On the circuit. Two equal n-channel devices are in series: a sleep device with its source at 0 and a logic device with its drain at V. Both gates are at 0, and the node between them sits at Vx. No other current reaches that node. Each device obeys

I = I₀ exp[q(VGS + d·VDS)/(n kT)] · [1 − exp(−q VDS/kT)],

with d > 0 and n ≥ 1. "No body effect" means that I₀ does not depend on the source-to-body voltage. The reference is one off device with the full V across it, and S is its current divided by the stack current.

On dimensions. Put v = qV/kT and x = qVx/kT. Equal currents require

exp(dx/n)(1 − e^(−x)) = exp{[−x + d(v − x)]/n}(1 − e^(−(v−x))).

The left side rises with x and the right side falls, so there is one root. I₀ cancels, and with it width and threshold. Hence S depends on v, d and n alone:

S = exp[d(v − x)/n] (1 − e^(−v))/(1 − e^(−x)).

On "Vx greatly exceeds kT/q". Set the brackets to 1. The exponents then give dx = −x + d(v − x), so

x₀ = dv/(1 + 2d), Vx = dV/(1 + 2d),
S₀ = exp[d(1 + d)v/((1 + 2d)n)].

In this regime three groups merge into one exponent.

On the first correction. Restore the lower bracket. To first order in e^(−x₀),

x ≈ x₀ + n e^(−x₀)/(1 + 2d),
S ≈ S₀[1 + (1 + d)e^(−x₀)/(1 + 2d)].

The premises are e^(−x₀) ≪ 1 and n e^(−x₀) ≪ 1 + 2d. The upper bracket contributes e^(−(v−x₀)), which is smaller than e^(−x₀) by the factor e^(−x₀/d), because v − x₀ = x₀ + x₀/d.

On small V, or high T at fixed V, d and n. Insert x = v/2 + av² and compare terms in v²:

a + d/(4n) − 1/8 = −a + (d − 1)/(4n) − 1/8.

So a = −1/(8n), and

S ≈ 2[1 + v(1 + 2d − n)/(4n)].

The stack starts as two equal resistors. For n > 1 + 2d, S first dips below 2. The dip comes from the missing body effect: if the threshold rises by g·VSB, the bracket becomes (1 + 2d + g − n), and g = n − 1 leaves the positive slope d/(2n).

On small d at large v. At d = 0 the balance gives a floor Sf, with

1/Sf + Sf^(−n) = 1, x = xf = n ln Sf.

Differentiating the balance with respect to d gives

ln S ≈ ln Sf + (d/n){xf + (v − 2xf)/[1 + n(Sf − 1)]}.

For n = 1 this is ln 2 + dv/2.

On large d at large v. Expanding the exponent of S₀ gives

ln S₀ ≈ (v/n)[d/2 + 1/4 − 1/(8d)], Vx ≈ V[1/2 − 1/(4d)].

For small d, with dv still large, ln S₀ ≈ (v/n)(d − d²). The leading lines d and d/2 + 1/4 cross at d = 1/2.

On n. At its lower end, n → 1, the floor is Sf ≈ 2 − (n − 1) ln 2. For large n at fixed v and d, the exponentials flatten and

x ≈ v/2 − v(e^(v/2) − 1)/(4n),
ln S ≈ ln(1 + e^(−v/2)) + v(1 + 2d)/(4n).

On the crossovers. Each is defined by a stated equality.
V: S₀ = 2 at V* = (kT/q) n ln 2 · (1 + 2d)/[d(1 + d)]. At fixed V, the same equality gives T* = TV/V*.
d: S₀ = Sf at d* = [2r − 1 + √(1 + 4r²)]/2, with r = xf/v.
n: the first correction to x reaches 1 at n₁ = (1 + 2d)e^(x₀). The large-n correction falls to 1 at n₂ = v(e^(v/2) − 1)/4.

On the numbers. Take V = 1.1 V and d = 0.13, with assumed T = 300 K and assumed n = 1.4. All values below belong to this model.
Groups: v = 42.5, x₀ = 4.39.
Node: 113.5 mV from the limiting law, 113.8 mV from the full balance.
Suppression: S₀ = 34.58; with the first correction 34.97; from the full balance 34.97.
Floor: Sf = 1.79.
Crossovers: V* = 0.215 V, T* = 1530 K, d* = 0.0196, n₁ = 102, n₂ = 1.85 × 10¹⁰.

The setting lies above V* and d* and below n₁, on the exponential side of all three. It also has d < 1/2. Since both arrangements draw their current from the same V, static power falls by the same factor S.

The full suppression starts near 2 at small V and approaches the limiting law S₀ from above as V grows; on the logarithmic scale S₀ is a straight line, which reaches 2 at V*. Both curves are plotted against V with d = 0.13, n = 1.4 and T = 300 K held fixed.

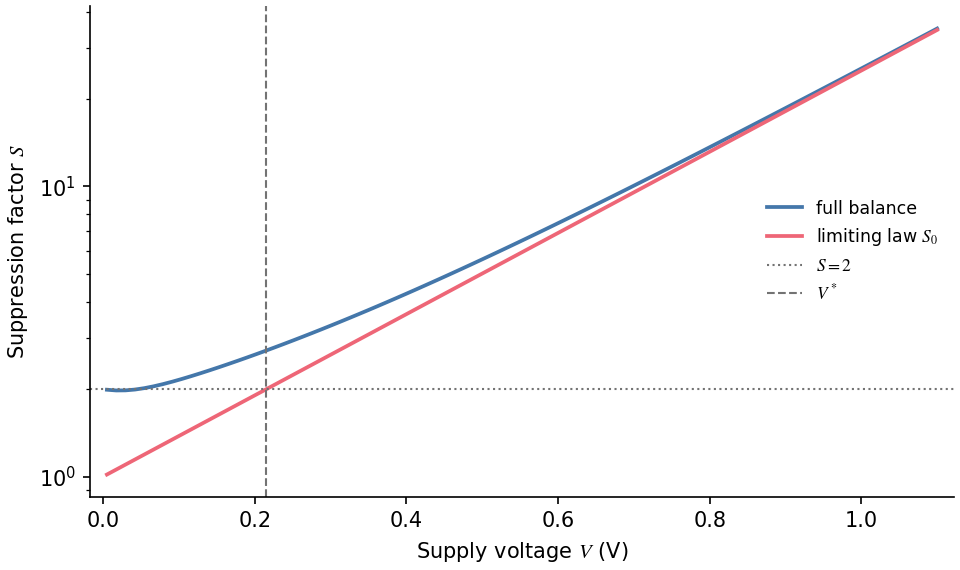

